# Does the covered bulk sputter? An assumption in the upper ion energy

Dear colleague,

The upper ion energy for your argon step on chlorinated germanium rests on a choice about buried atoms: bulk sputtering is counted over the full dose, as if the chlorinated layer gave the germanium below it no protection. Here is where that choice enters, and what changes without it.

## Where the assumption enters

Let $\varphi$ be the ion dose per initially modified site, the same for every site. Let $\theta$ be the fraction of these sites still modified, with $\theta=1$ at $\varphi=0$. No chlorine arrives during the ion step, and removed material does not return. The yields per ion are

$$Y_i=A_i\left(\sqrt E-\sqrt{E_i}\right),\qquad i=m,0,$$

above the threshold $E_i$ and zero below it; $m$ is the modified layer and 0 the bulk. I take $E_m<E_0$ and $E>E_m$.

An ion clears a site only if it lands on a modified one, so $d\theta/d\varphi=-Y_m\theta$ and $\theta=e^{-Y_m\varphi}$. Removal to a residue $p$, with $0<p<1$, takes the dose

$$\varphi_p=\frac{\Lambda}{Y_m},\qquad \Lambda=\ln\frac1p .$$

Now comes the assumption. With bulk sputtering counted over the full dose, the leak is $B=Y_0\varphi_p=\Lambda Y_0/Y_m$ bulk atoms per modified site. For $E>E_0$, the demand $B\le d$ reads

$$\sqrt E-\sqrt{E_0}\le q\left(\sqrt E-\sqrt{E_m}\right),\qquad q=\frac{dA_m}{A_0\Lambda},$$

and for $q<1$ this gives

$$\sqrt E\le\frac{\sqrt{E_0}-q\sqrt{E_m}}{1-q}.$$

## Dropping it

Let an ion that lands on a modified site sputter bulk atoms with the reduced yield $(1-\eta)Y_0$. The shielding $\eta$ lies between 0 (the full-dose count) and 1 (bulk atoms leave from bare sites only), and I take it as independent of dose and energy. Covered and bare sites together lose $(1-\eta)Y_0\theta+Y_0(1-\theta)=Y_0(1-\eta\theta)$ bulk atoms per unit of $\varphi$. Hence

$$B=Y_0\int_0^{\varphi_p}\left(1-\eta e^{-Y_m\varphi}\right)d\varphi=\frac{Y_0}{Y_m}\left[\Lambda-\eta(1-p)\right].$$

Relative to the full-dose count, the leak shrinks by the factor $1-\eta\varepsilon$, where

$$\varepsilon=\frac{1-p}{\ln(1/p)}.$$

This factor does not contain the energy. The leak at fixed completeness therefore keeps its trend: it is zero up to $E_0$, and above $E_0$ it rises, because

$$\frac{d}{d\sqrt E}\,\frac{\sqrt E-\sqrt{E_0}}{\sqrt E-\sqrt{E_m}}=\frac{\sqrt{E_0}-\sqrt{E_m}}{(\sqrt E-\sqrt{E_m})^2}>0 .$$

The energy limit keeps its form too, with $q$ replaced by $q/(1-\eta\varepsilon)$. Writing $E_\eta^{\max}$ for the new limit,

$$\sqrt{E_\eta^{\max}}=\sqrt{E_0}+\frac{q}{1-q-\eta\varepsilon}\left(\sqrt{E_0}-\sqrt{E_m}\right),\qquad q+\eta\varepsilon<1 .$$

If $q+\eta\varepsilon\ge1$, the leak stays within $d$ at every energy above $E_m$, and this criterion sets no upper limit.

Expanding to first order in $\eta$ gives the first correction:

$$\delta\sqrt{E^{\max}}=\frac{\eta\,\varepsilon\,q}{(1-q)^2}\left(\sqrt{E_0}-\sqrt{E_m}\right),\qquad \delta E^{\max}=2\sqrt{E_{\eta=0}^{\max}}\;\delta\sqrt{E^{\max}} .$$

It is positive, so the full-dose limit errs on the cautious side. The full shift of $\sqrt{E^{\max}}$ is the first-order one times $(1-q)/(1-q-\eta\varepsilon)$, which exceeds 1 for $\eta>0$. The first correction thus understates the gain.

## How large it is for your step

I use a model of chlorinated germanium under argon ions. Its assumed thresholds are $E_m$ = 12 eV and $E_0$ = 40 eV, and its assumed prefactors are $A_m$ = 0.1 eV$^{-1/2}$ and $A_0$ = 0.04 eV$^{-1/2}$. The energies below belong to this model, not to measured germanium. The requirements are a residue $p$ = 0.05 and a leak of at most $d$ = 0.2 bulk atoms per modified site.

These give $q$ = 0.167 and $\varepsilon$ = 0.317. The limits follow:

| Shielding $\eta$ | Upper energy (eV) | Full shift (eV) | First-order shift (eV) |
|---|---|---|---|
| 0 | 47.6 | 0 | 0 |
| 1/2 | 49.5 | 1.9 | 1.5 |
| 1 | 52.6 | 5.0 | 3.0 |

Measured from the bulk threshold, the usable range grows from 7.6 eV to 12.6 eV when shielding is complete. Seen the other way, a step run at the full-dose limit then leaks 0.137 bulk atoms per site instead of the permitted 0.2.

How far can the ion energy rise before the leak exceeds its permitted value? The plot shows the leak $B$ against $E$ for three values of the shielding $\eta$, with the residue held at $p$ = 0.05 and the thresholds and prefactors at their model values. All three curves leave zero at $E_0$ and rise with energy, but stronger shielding flattens the rise and moves the crossing with $d$ = 0.2 from 47.6 eV without shielding to 52.6 eV with complete shielding.

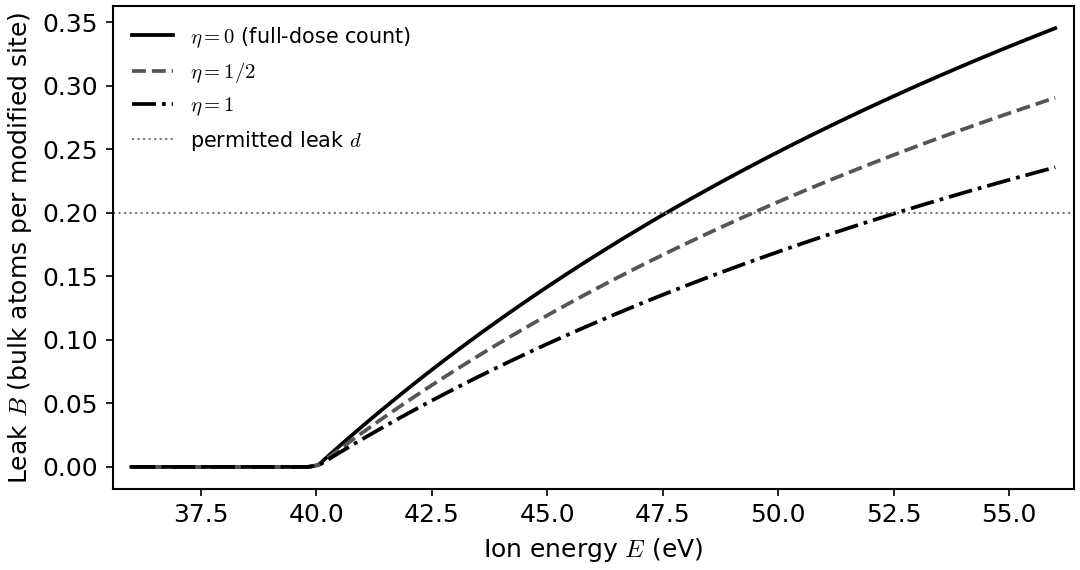

A stricter residue weakens the relative correction to the leak, $\eta\varepsilon$. In terms of $\Lambda$, $\varepsilon=(1-e^{-\Lambda})/\Lambda$, and its derivative $[e^{-\Lambda}(1+\Lambda)-1]/\Lambda^2$ is negative because $e^\Lambda>1+\Lambda$. The protected part of the dose is bounded, while the total dose grows with $\Lambda$.

## A measurement that settles it

Suppose you want to run at 50 eV. The full-dose count predicts a leak of 0.248 and rejects the step; complete shielding predicts 0.169 and accepts it. Setting $B=d$ gives the shielding at which the verdict changes:

$$\eta_*=\frac{\Lambda-d\,Y_m/Y_0}{1-p},$$

which is 0.610 here.

You can find $\eta$ from the total germanium loss against dose at that one energy. If each modified site holds one germanium atom, the loss per site is $1-\theta$ plus the bulk part:

$$G(\varphi)=Y_0\varphi+g\left(1-e^{-Y_m\varphi}\right),\qquad g=1-\eta\frac{Y_0}{Y_m}.$$

At large dose the curve approaches a straight line of slope $Y_0$. Extended back to zero dose, that line meets the loss axis at $g$. The gap between line and curve decays as $e^{-Y_m\varphi}$, which supplies $Y_m$. One curve therefore yields

$$\eta=(1-g)\frac{Y_m}{Y_0}.$$

In the model, $g$ runs from 1 without shielding down to 0.917 with complete shielding. The step at 50 eV meets the leak requirement if $g$ is at most 0.949. The whole span of $g$ is 0.0828 atoms per site, so the intercept must be resolved more finely than that to tell the two extremes apart. If your intercept stays above the dividing value, lower the energy to the limit for the $\eta$ you find.